## Appendix: Strength and separation of two delta wells from their bound levels

### Problem

In a model semiconductor, an electron of assumed effective mass $m=$ 0.1 $m_e$ moves along the growth axis $x$ through two identical ultrathin wells, represented by

$$V(x)=-g\left[\delta(x-R/2)+\delta(x+R/2)\right],\qquad g,R>0 .$$

Energies are measured from the barrier edge, and the transverse momentum is zero. The following data are made for this exercise: the even state has binding energy $B_+=$ 108.9 meV and the odd state $B_-=$ 75.9 meV. Their errors are independent, each with standard deviation $\sigma=$ 0.5 meV. Infer $g$ and $R$, with standard deviations at fixed $m$.

### Solution

Let $\kappa_\pm=\sqrt{2mB_\pm}/\hbar$ and $\kappa_0=mg/\hbar^2$. Outside the wells the states decay as $e^{-\kappa_\pm|x|}$; between them they are proportional to $\cosh\kappa_+x$ or $\sinh\kappa_-x$. Continuity of $\psi$ and the jump $\psi'(R/2^+)-\psi'(R/2^-)=-2\kappa_0\psi(R/2)$ give

$$\kappa_\pm=\kappa_0\left(1\pm e^{-\kappa_\pm R}\right).$$

Since $1-e^{-y}<y$ for $y>0$, the odd state requires $\kappa_0R>1$. Setting $w=(\kappa_\pm-\kappa_0)R$ turns the conditions into $we^w=\pm\kappa_0Re^{-\kappa_0R}$, so

$$\kappa_\pm=\kappa_0+\frac{1}{R}W_0\!\left(\pm\kappa_0R\,e^{-\kappa_0R}\right).$$

Here $W_0$ is the principal Lambert branch; for the odd state the other real branch gives $\kappa=0$, which is not a bound state.

To invert, put $r=\kappa_-/\kappa_+=\sqrt{B_-/B_+}$ and $z=\kappa_0/\kappa_+$. Eliminating $R$ leaves

$$r\ln\frac{1-z}{z}-\ln\frac{z-r}{z}=0,\qquad r<z<1 .$$

The left side has derivative $-\frac{r}{z}\left(\frac{1}{1-z}+\frac{1}{z-r}\right)<0$ and runs from $+\infty$ to $-\infty$, so the root is unique. Then

$$R=\frac{1}{\kappa_+}\ln\frac{z}{1-z},\qquad g=\frac{\hbar^2 z\kappa_+}{m}.$$

The data give $\kappa_+=$ 0.5346 nm⁻¹, $\kappa_-=$ 0.4463 nm⁻¹ and $z=$ 0.9354. Hence $\kappa_0R=$ 2.50, which satisfies the condition for the odd state.

Which separation and strength reproduce both levels at once? The plot shows the $g$ that each level condition requires at a given $R$, with $B_+=$ 108.9 meV, $B_-=$ 75.9 meV and $m=$ 0.1 $m_e$ held fixed. The required strength rises with $R$ for the even state and falls for the odd state, and the curves cross at $R=$ 5.00 nm and $g=$ 381.0 meV nm.

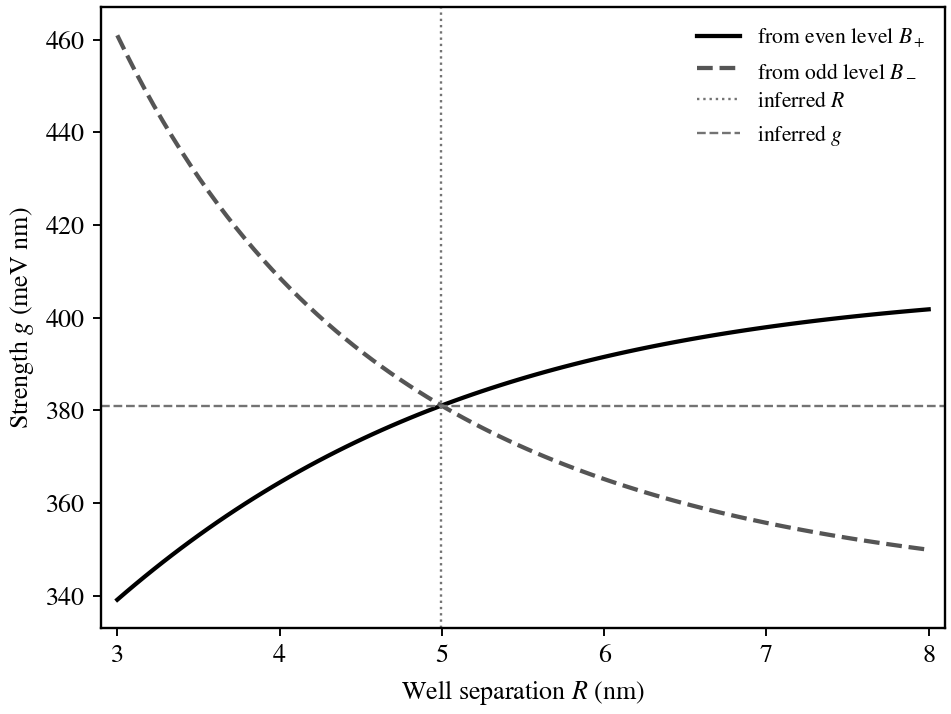

### Propagation of errors

Let $u=\kappa_+-\kappa_0$ and $v=\kappa_0-\kappa_-$, both positive. The level conditions become $\ln(u/\kappa_0)=-\kappa_+R$ and $\ln(v/\kappa_0)=-\kappa_-R$. With $\delta\kappa_\pm/\kappa_\pm=\delta B_\pm/(2B_\pm)$, define

$$\alpha=(1+uR)\frac{\delta B_+}{2B_+},\qquad \beta=(1-vR)\frac{\delta B_-}{2B_-}.$$

Differentiating the two conditions gives, to first order,

$$u\,\delta R=\frac{\delta\kappa_0}{\kappa_0}-\alpha,\qquad v\,\delta R=\beta-\frac{\delta\kappa_0}{\kappa_0}.$$

Since $u+v=\kappa_+-\kappa_-$ and $\delta g/g=\delta\kappa_0/\kappa_0$ at fixed $m$,

$$\delta R=\frac{\beta-\alpha}{\kappa_+-\kappa_-},\qquad \frac{\delta g}{g}=\frac{v\alpha+u\beta}{\kappa_+-\kappa_-}.$$

For independent errors, with $\sigma_\alpha=(1+uR)\sigma/(2B_+)$ and $\sigma_\beta=(1-vR)\sigma/(2B_-)$,

$$\sigma_R=\frac{\sqrt{\sigma_\alpha^2+\sigma_\beta^2}}{\kappa_+-\kappa_-},\qquad \frac{\sigma_g}{g}=\frac{\sqrt{v^2\sigma_\alpha^2+u^2\sigma_\beta^2}}{\kappa_+-\kappa_-}.$$

### Result

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $R$ (nm) | 5.00 | 0.04 |
| $g$ (meV nm) | 381.0 | 0.7 |

The root $z$ depends on the energy ratio alone. At fixed data, both $R$ and $g$ therefore scale as $m^{-1/2}$, and the inferred values are those of the model with the assumed mass.